# Boron pile-up ahead of a crystallisation front

A crystal that takes up less boron than the amorphous alloy it grows from pushes the remainder ahead of its front. This page solves a two-site model that gives the height and the decay of this pile-up, compares it with the continuum profile, and gives a lower bound on the film thickness that the steady state needs. The setting is CoFeB with $c_0$ = 10 at% boron.

## Premises and the general statement

- The front is planar and moves at constant speed $v$. After a time $t$ it has travelled $x=vt$. The coordinate $z\ge 0$ measures distance from the front into the amorphous side.
- Both phases have the same atomic density, so the boron atomic fraction $c$ serves as a concentration.
- Boron diffuses with a constant coefficient $D$ in the amorphous phase and is immobile in the crystal.
- At the front, $k=c_\text{crystal}/c_\text{amorphous}$ is constant, with $0<k<1$.
- The amorphous side is semi-infinite, starts uniform at $c_0$, and stays at $c_0$ far from the front.

In the frame of the front, material flows towards $z=0$ at speed $v$. The boron flux, counted positive along $+z$, is

$$J=-D\,\frac{\partial c}{\partial z}-vc .$$

At the front it equals what the crystal carries away, $J(0)=-vk\,c(0)$. In a steady state $J$ is independent of $z$ and equals its distant value $-vc_0$. This gives $k\,c(0)=c_0$ and $D\,dc/dz=-v(c-c_0)$, whose solution is the general statement

$$c(z)=c_0\left[1+\frac{1-k}{k}\,e^{-vz/D}\right].\tag{1}$$

An atomic fraction cannot exceed 1, so this state requires $k\ge c_0$, with $c_0$ written as a fraction.

## The two-site model

Equation (1) contains a height and a decay length. One site can carry the height, and a second is needed to show a decay.

Take two cells of width $a$ that travel with the front. Site 1 stands for $z=0$ and site 2 for $z=a$. They hold the amounts $ac_1$ and $ac_2$ of boron per unit area. The model is defined by three fluxes, at the crystal, between the sites and at the far boundary:

$$J_\text{cr}=-vkc_1,\qquad J_{12}=vg\,(c_1-c_2)-vc_2,\qquad J_\text{far}=-vc_0 .$$

The term $-vc_2$ is the flow of material from site 2 to site 1. The term with the dimensionless constant $g>0$ is diffusive exchange between them. Fresh alloy enters at the far boundary, and no boron diffuses across it.

The balances are $a\,dc_1/dt=J_\text{cr}-J_{12}$ and $a\,dc_2/dt=J_{12}-J_\text{far}$. With $s=x/a$, the distance travelled in cell widths, they read

$$\frac{d}{ds}\begin{pmatrix}c_1\\c_2\end{pmatrix}=-M\begin{pmatrix}c_1\\c_2\end{pmatrix}+\begin{pmatrix}0\\c_0\end{pmatrix},\qquad M=\begin{pmatrix}g+k&-(g+1)\\-g&g+1\end{pmatrix}.\tag{2}$$

### Steady state

Adding the two rows gives boron conservation:

$$\frac{d(c_1+c_2)}{ds}=c_0-kc_1 .\tag{3}$$

The pile-up therefore stops changing when the crystal takes up as much boron as arrives, $kc_1=c_0$. The second row of (2) then gives $(g+1)(c_2-c_0)=g\,(c_1-c_0)$, so

$$c_1=\frac{c_0}{k},\qquad c_2=c_0\left[1+\frac{1-k}{k}\,r\right],\qquad r=\frac{g}{g+1}.\tag{4}$$

The height depends on $k$ and not on $g$. The decay ratio $r$ depends on $g$ and not on $k$.

## Comparison with the general statement

Extend the chain to $N$ sites at $z_n=(n-1)a$, with a flux of the form $J_{12}$ on each link. In the steady state each flux equals $-vc_0$, so each link reduces the excess over $c_0$ by the same factor $r$:

$$c_n=c_0\left[1+\frac{1-k}{k}\,e^{-z_n/\ell}\right],\qquad \ell=\frac{a}{\ln(1+1/g)}.\tag{5}$$

This has the form and the amplitude of (1). It does not contain $N$, so adding sites leaves the two-site values (4) unchanged.

It remains to relate $g$ to $D$. Define $p=va/D$ and consider two choices.

1. **Finite difference.** Replacing $-D\,\partial c/\partial z$ by $D(c_1-c_2)/a$ gives $g=1/p$ and $\ell=a/\ln(1+p)$. Since $\ln(1+p)<p$, this length exceeds $D/v$. It tends to $D/v$ as $a\to0$.
2. **Matched exchange.** Choosing $g=1/(e^p-1)$ gives $r=e^{-p}$ and $\ell=D/v$. The site values then coincide with (1) for any cell width.

The ratio of the two values of $g$ tends to 1 as $p\to0$.

## Approach to the steady state

The eigenvalues of $M$ are

$$\lambda_\pm=\tfrac12\left[2g+1+k\pm\sqrt{(1-k)^2+4g(g+1)}\right].$$

Their sum is positive, and so is their product $k(g+1)$. Both are therefore positive, and the model relaxes to (4).

Measure the boron deficit of the newly formed crystal relative to its starting value:

$$\varphi=\frac{c_0-kc_1}{(1-k)\,c_0}.$$

The uniform start $c_1=c_2=c_0$ gives $\varphi=1$ and, from (2), $d\varphi/ds=-k$ at $s=0$. These two conditions fix the weights of the two modes:

$$\varphi(s)=\frac{(\lambda_+-k)\,e^{-\lambda_-s}+(k-\lambda_-)\,e^{-\lambda_+s}}{\lambda_+-\lambda_-},\qquad c_1=\frac{c_0}{k}\left[1-(1-k)\varphi\right].\tag{6}$$

Because $\det(M-k\mathbb{1})=-gk<0$, the value $k$ lies between the eigenvalues. Both weights are positive, so $c_1$ rises monotonically from $c_0$ to $c_0/k$.

Define the build-up length as $L=\int_0^\infty\varphi\,dx$. By (3), the boron missing from the crystal equals the excess $E$ stored ahead of the front, so $E=(1-k)c_0L$. For two sites the steady excess is $E=a(c_1+c_2-2c_0)$.

The same balance holds in the continuum, with $c(0)$ in place of $c_1$, provided the profile tends to (1). There $E=\int_0^\infty(c-c_0)\,dz=c_0(1-k)D/(kv)$. The two results are

$$L_\text{two sites}=\frac{a(1+r)}{k},\qquad L_\text{continuum}=\frac{D}{kv}.\tag{7}$$

With matched exchange they are equal when

$$p\,(1+e^{-p})=1 .$$

The left side starts at zero and grows without bound. Its derivative $1+(1-p)e^{-p}$ is positive, so there is a single root, $p$ = 0.659. At this cell width, two sites reproduce the continuum values of $c(0)$, $c(a)$, the stored excess and the build-up length.

## Numbers

For a model alloy with $c_0$ = 10 at%, assume $k$ = 0.4, $D$ = 0.1 nm²/s and $v$ = 0.05 nm/s. The results below belong to this model and are not measured properties of CoFeB.

The decay length is $D/v$ = 2 nm, and the root above gives $a$ = 1.32 nm. At this width, matched exchange has $g$ = 1.07 and the finite difference has $g$ = 1.52.

The steady profiles (1) and (5) start from the same height, $c_0/k$ = 25 at%, but with the finite difference (5) falls towards $c_0$ more slowly, over 2.60 nm instead of 2 nm. Both are plotted against $z$ for $k$ = 0.4 and $a$ = 1.32 nm, with (5) drawn as a smooth curve through its site values. The two sites of the matched model, at $z=0$ and $z=a$, lie on the continuum curve.

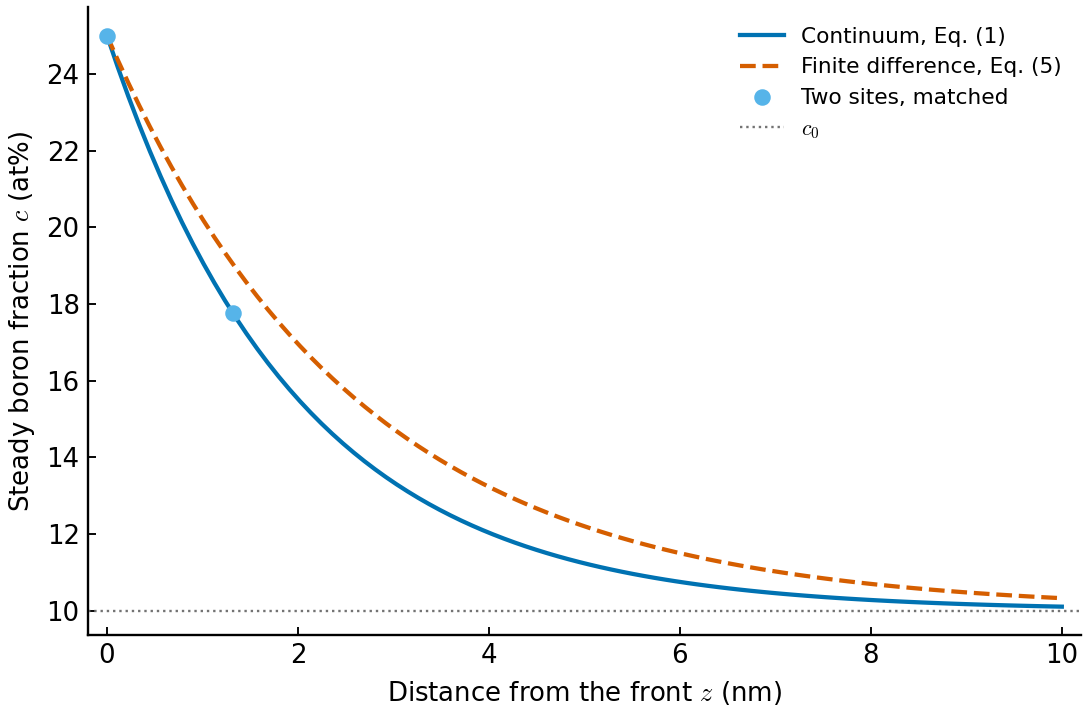

| Quantity | Two sites, finite difference | Two sites, matched | Continuum |
|---|---|---|---|
| Steady boron at $z=0$ (at%) | 25 | 25 | 25 |
| Steady boron at $z=a$ (at%) | 19.0 | 17.8 | 17.8 |
| Decay length (nm) | 2.60 | 2 | 2 |
| Build-up length (nm) | 5.28 | 5 | 5 |

For the matched model, $\lambda_-$ = 0.252 and $\lambda_+$ = 3.29. Equation (6) gives its approach to the steady state:

| Distance $x$ (nm) | $\varphi$ | Amorphous side, $c_1$ (at%) | New crystal, $kc_1$ (at%) |
|---|---|---|---|
| 0 | 1 | 10 | 4 |
| 1 | 0.790 | 13.2 | 5.26 |
| 5 | 0.366 | 19.5 | 7.80 |
| 10 | 0.141 | 22.9 | 9.15 |
| 20 | 0.0209 | 24.7 | 9.87 |

In this model $\varphi$ falls to 0.05 after 15.4 nm of growth, which takes 308 s.

## A lower bound on the film thickness

A film of thickness $d$ along the growth direction contains the amount $c_0d$ of boron per unit area. To form the pile-up (1), it must contain at least the excess $E$. A necessary condition is therefore

$$d\ge\frac{1-k}{k}\,\frac{D}{v}.$$

With the assumed parameters this bound is 3 nm. A film 1 nm thick holds in total a fraction 0.33 of the boron that the steady excess requires, so its front reaches the far surface without having formed the profile (1).